\section*{Largest monoenergetic ion fraction allowed by charge balance}

\textbf{Statement.} A wafer coupled capacitively to its drive collects no net charge over a period. Let $U=V_{\mathrm p}-V_{\mathrm w}\ge 0$ be the depth of the wafer surface potential $V_{\mathrm w}$ below the plasma potential $V_{\mathrm p}$. Let $e>0$ be the elementary charge, $m$ the electron mass, $M$ the mass of the singly charged ions and $T_{\mathrm e}$ the electron temperature. Define
\begin{equation}
r=\exp(-1/2)\sqrt{\frac{2\pi m}{M}},\qquad b=\exp\!\left(-\frac{eU_{\mathrm b}}{kT_{\mathrm e}}\right).
\end{equation}
For a bias depth $U_{\mathrm b}$ with $b<r<1$, the fraction $f$ of ions that arrive with energy $eU_{\mathrm b}$ obeys
\begin{equation}
f\le f_{\max}=\frac{1-r}{1-b}.
\end{equation}
The bound is reached when the wafer spends the rest of the period, a fraction
\begin{equation}
\delta_{\min}=1-f_{\max}=\frac{r-b}{1-b},
\end{equation}
at plasma potential. For deep bias, $b\to0$, these become $f_{\max}\to1-r$ and $\delta_{\min}\to r$.

\textbf{Premises.}
\begin{itemize}
\item The plasma holds Maxwellian electrons and one species of cold positive ion. Its bulk density $n_0$, $T_{\mathrm e}$ and $V_{\mathrm p}$ are constant in time.
\item The ion flux to the wafer keeps its Bohm value through the whole period, including the time at plasma potential.
\item Ions start at rest in the bulk and cross presheath and sheath without collisions. The voltage varies slowly compared with the crossing, so an ion arriving at time $t$ has energy $eU(t)$.
\item The surface emits no electrons, and $U$ is never negative.
\end{itemize}

\subsection*{Problem 1. The two fluxes}

Show that the electron flux at depth $U$ and the ion flux are
\begin{equation}
\Gamma_{\mathrm e}(U)=n_0\sqrt{\frac{kT_{\mathrm e}}{2\pi m}}\,\exp\!\left(-\frac{eU}{kT_{\mathrm e}}\right),\qquad
\Gamma_{\mathrm i}=\exp(-1/2)\,n_0\sqrt{\frac{kT_{\mathrm e}}{M}},
\end{equation}
and that $\Gamma_{\mathrm i}/\Gamma_{\mathrm e}(0)=r$.

\textbf{Solution.} An electron moving towards the wafer with normal velocity $v$ reaches it if $mv^2/2>eU$. With the one-dimensional Maxwell distribution and $v_U=\sqrt{2eU/m}$,
\begin{equation}
\Gamma_{\mathrm e}(U)=n_0\sqrt{\frac{m}{2\pi kT_{\mathrm e}}}\int_{v_U}^{\infty}v\,\exp\!\left(-\frac{mv^2}{2kT_{\mathrm e}}\right)dv .
\end{equation}
The integral equals $(kT_{\mathrm e}/m)\exp(-eU/kT_{\mathrm e})$, which gives the first flux.

For the ions, the Bohm criterion in its marginal form sets the speed at the sheath edge to $\sqrt{kT_{\mathrm e}/M}$. The kinetic energy there is $kT_{\mathrm e}/2$, so the edge lies $kT_{\mathrm e}/(2e)$ below the plasma potential. The Boltzmann relation gives the electron density $n_0\exp(-1/2)$ at the edge, and quasineutrality gives the ions the same density. Density times speed is $\Gamma_{\mathrm i}$. The factor $\exp(-1/2)$ has the value $0.607$.

Dividing by $\Gamma_{\mathrm e}(0)$ cancels $n_0$ and $T_{\mathrm e}$:
\begin{equation}
\frac{\Gamma_{\mathrm i}}{\Gamma_{\mathrm e}(0)}=\exp(-1/2)\sqrt{\frac{kT_{\mathrm e}}{M}}\sqrt{\frac{2\pi m}{kT_{\mathrm e}}}=r .
\end{equation}

\subsection*{Problem 2. Charge balance and the floating depth}

Show that zero net charge over a period $T$ requires
\begin{equation}
\frac1T\int_0^T g(t)\,dt=r,\qquad g(t)=\exp\!\left(-\frac{eU(t)}{kT_{\mathrm e}}\right),
\end{equation}
and that a constant depth satisfies this at $U_{\mathrm f}=(kT_{\mathrm e}/e)\ln(1/r)$.

\textbf{Solution.} Displacement current carries no net charge over a period, because the potentials return to their initial values. The collected particles must therefore balance:
\begin{equation}
\int_0^T\Gamma_{\mathrm e}(U(t))\,dt=\Gamma_{\mathrm i}T .
\end{equation}
Division by $\Gamma_{\mathrm e}(0)T$ gives the average of $g$ on the left and $r$ on the right. For constant $U$ the condition is $\exp(-eU/kT_{\mathrm e})=r$, whose logarithm gives $U_{\mathrm f}$.

At $U_{\mathrm f}$ all ions have one energy, and no time at plasma potential is needed. The condition $b<r$ in the statement means $U_{\mathrm b}>U_{\mathrm f}$: the bound concerns ions with more than the floating energy.

\subsection*{Problem 3. The bound for any waveform}

Show that no periodic waveform that meets the premises puts more than $f_{\max}=(1-r)/(1-b)$ of the ions at energy $eU_{\mathrm b}$.

\textbf{Solution.} The ion flux is constant, so the fraction of ions with energy $eU_{\mathrm b}$ equals the fraction $f$ of the period spent at depth $U_{\mathrm b}$. During that time $g=b$. During the remaining fraction $1-f$, the premise $U\ge0$ gives $g\le1$. The average of $g$ then satisfies
\begin{equation}
r\le fb+(1-f).
\end{equation}
Rearranged, this reads $f(1-b)\le1-r$. Since $b<1$, division gives the bound.

Equality requires $g=1$ for almost all of the remaining time, which means $U=0$ there. The best waveform therefore has two levels, the bias depth and the plasma potential.

The same inequality limits the fraction of ions with energy $eU_{\mathrm b}$ or more. For them $g\le b$, and $r\le fb+(1-f)$ still follows. Spreading the energetic ions over higher energies does not raise their number above $f_{\max}$.

\subsection*{Problem 4. Time at plasma potential and the deep-bias limit}

A two-level waveform spends a fraction $\delta$ of the period at $U=0$ and the rest at constant depth $U_{\mathrm b}$. Show that for $0\le\delta<r$ charge balance fixes
\begin{equation}
U_{\mathrm b}=\frac{kT_{\mathrm e}}{e}\ln\frac{1-\delta}{r-\delta},
\end{equation}
and that $f_{\max}$ falls towards $1-r$ as the bias deepens.

\textbf{Solution.} The average of $g$ is $\delta+(1-\delta)b$. Setting it equal to $r$ gives
\begin{equation}
b=\frac{r-\delta}{1-\delta},
\end{equation}
and the logarithm of $1/b$ gives the stated depth. Solving the same balance for $\delta$ gives $\delta_{\min}=(r-b)/(1-b)$. The depth starts at $U_{\mathrm f}$ for $\delta=0$ and grows without limit as $\delta\to r$.

With $\eta=eU_{\mathrm b}/kT_{\mathrm e}$ and $b=\exp(-\eta)$,
\begin{equation}
\frac{df_{\max}}{d\eta}=-\frac{(1-r)\,b}{(1-b)^2}<0,\qquad \lim_{\eta\to\infty}f_{\max}=1-r .
\end{equation}
At finite depth the ceiling lies above $1-r$ by
\begin{equation}
f_{\max}-(1-r)=\frac{(1-r)\,b}{1-b},
\end{equation}
because electrons that overcome the bias barrier supply part of the required charge.

\subsection*{Problem 5. Crossing time of the sheath}

The slow-variation premise needs a time scale. Take a sheath without electrons that carries the whole depth $U_{\mathrm b}$, with ions entering at zero speed and zero field. Show that at ion current density $J_{\mathrm i}=e\Gamma_{\mathrm i}$ an ion crosses it in the time
\begin{equation}
\tau=2\left[\frac{\varepsilon_0}{J_{\mathrm i}}\sqrt{\frac{MU_{\mathrm b}}{2e}}\right]^{1/2}.
\end{equation}

\textbf{Solution.} Let $x$ run from the sheath edge to the wafer at $x=s$, and let $u(x)$ be the potential drop from the edge. Energy conservation gives the speed $\sqrt{2eu/M}$, and the ion charge density is $J_{\mathrm i}$ divided by this speed. Poisson's equation becomes
\begin{equation}
\frac{d^2u}{dx^2}=\frac{J_{\mathrm i}}{\varepsilon_0}\sqrt{\frac{M}{2eu}} .
\end{equation}
Insert $u=U_{\mathrm b}(x/s)^{4/3}$, which satisfies both edge conditions. With the impact speed $v_{\mathrm b}=\sqrt{2eU_{\mathrm b}/M}$, both sides vary as $(x/s)^{-2/3}$, and their coefficients agree if
\begin{equation}
\frac{4U_{\mathrm b}}{9s^2}=\frac{J_{\mathrm i}}{\varepsilon_0v_{\mathrm b}},\qquad\text{so}\qquad s^2=\frac{4\varepsilon_0U_{\mathrm b}v_{\mathrm b}}{9J_{\mathrm i}} .
\end{equation}
The speed is $v_{\mathrm b}(x/s)^{2/3}$, hence
\begin{equation}
\tau=\int_0^s\frac{dx}{v_{\mathrm b}(x/s)^{2/3}}=\frac{3s}{v_{\mathrm b}} .
\end{equation}
Squaring and inserting $s^2$ gives $\tau^2=4\varepsilon_0U_{\mathrm b}/(J_{\mathrm i}v_{\mathrm b})$. Since $U_{\mathrm b}/v_{\mathrm b}=\sqrt{MU_{\mathrm b}/(2e)}$, the stated result follows.

\subsection*{Problem 6. CF$_3^+$ ions on a silicon nitride film}

A model plasma has CF$_3^+$, of mass $69.006$ amu, as its one ion species. The assumed electron temperature is $kT_{\mathrm e}=3$ eV, and the assumed ion current density is $2$ mA/cm$^2$. The wafer carries an insulating silicon nitride film of assumed thickness $100$ nm and assumed relative permittivity $7$. The film lies on a conducting, directly driven substrate and is the one series capacitor. The period is $0.5$ ms and the bias depth $200$ V. Find the largest monoenergetic fraction, the time at plasma potential needed to reach it, and the voltage ramp that keeps the ion energy constant.

\textbf{Solution.} The ion mass gives $r=0.429\,\%$, and the floating depth is $16.4$ V. The formulas for $\delta_{\min}$ and $f_{\max}$ then give, for the stated bias and three shallower ones:

\begin{center}
\begin{tabular}{ccc}
\hline
$U_{\mathrm b}$ (V) & $\delta_{\min}$ (\%) & $f_{\max}$ (\%)\\
\hline
$18$ & $0.181$ & $99.819$\\
$24$ & $0.395$ & $99.605$\\
$30$ & $0.424$ & $99.576$\\
$200$ & $0.429$ & $99.571$\\
\hline
\end{tabular}
\end{center}

In the last row $f_{\max}$ agrees with $1-r$ to the printed digits. At most $99.57\,\%$ of the ions can arrive with $200$ eV, and to reach this bound the wafer must spend $2.14$ $\mu$s of each period at plasma potential.

The largest monoenergetic fraction $f_{\max}$ is plotted against the bias depth $U_{\mathrm b}$ for CF$_3^+$ ions at $kT_{\mathrm e}=3$ eV, starting at the floating depth of $16.4$ V. Most of its fall towards the deep-bias limit $1-r$ is complete by $24$ V, and a deeper bias lowers the ceiling very little.

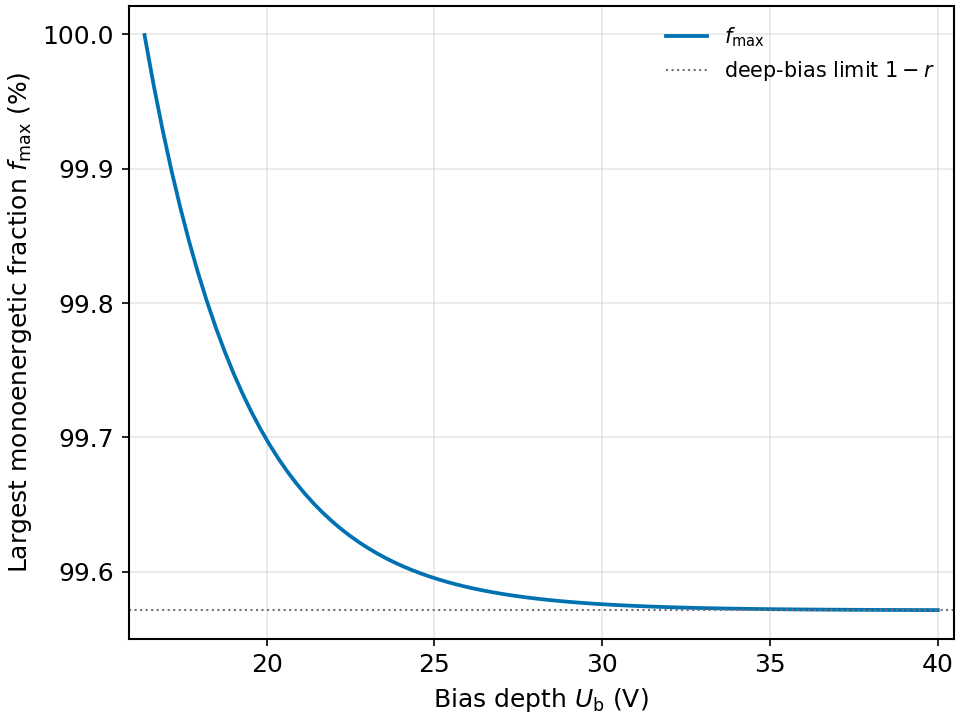

\emph{Slow variation.} Problem 5 gives $\tau=0.122$ $\mu$s. This is less than one tenth of the time at plasma potential, the shorter of the two intervals.

\emph{Too short a time at plasma potential.} If the wafer spends half of the fraction $r$ there, Problem 4 gives a flat bias depth of $18.4$ V. A flat level at $200$ V would then leave net positive charge on the film in every period.

\emph{Ramp.} While $U=U_{\mathrm b}$, the sheath field is constant, and the net particle current charges the film. The current density is $J_{\mathrm i}(1-b/r)$, since the electron flux is $\Gamma_{\mathrm i}b/r$. With the capacitance per area $C=\varepsilon_{\mathrm r}\varepsilon_0/d$, where $\varepsilon_{\mathrm r}$ is the relative permittivity and $d$ the thickness of the film, the voltage across the film changes during the bias interval by
\begin{equation}
\Delta V=\frac{J_{\mathrm i}}{C}\left(1-\frac br\right)f_{\max}T .
\end{equation}
This is $16.1$ V. The substrate voltage must fall linearly by this amount during the bias interval to hold the surface at constant depth.

At plasma potential the net electron current density is $J_{\mathrm i}(1/r-1)$. It removes the charge again, because
\begin{equation}
\left(\frac1r-1\right)\delta_{\min}=\left(1-\frac br\right)f_{\max}=\frac{(1-r)(r-b)}{r(1-b)} .
\end{equation}
The film therefore begins each period with the same charge, as the bound requires.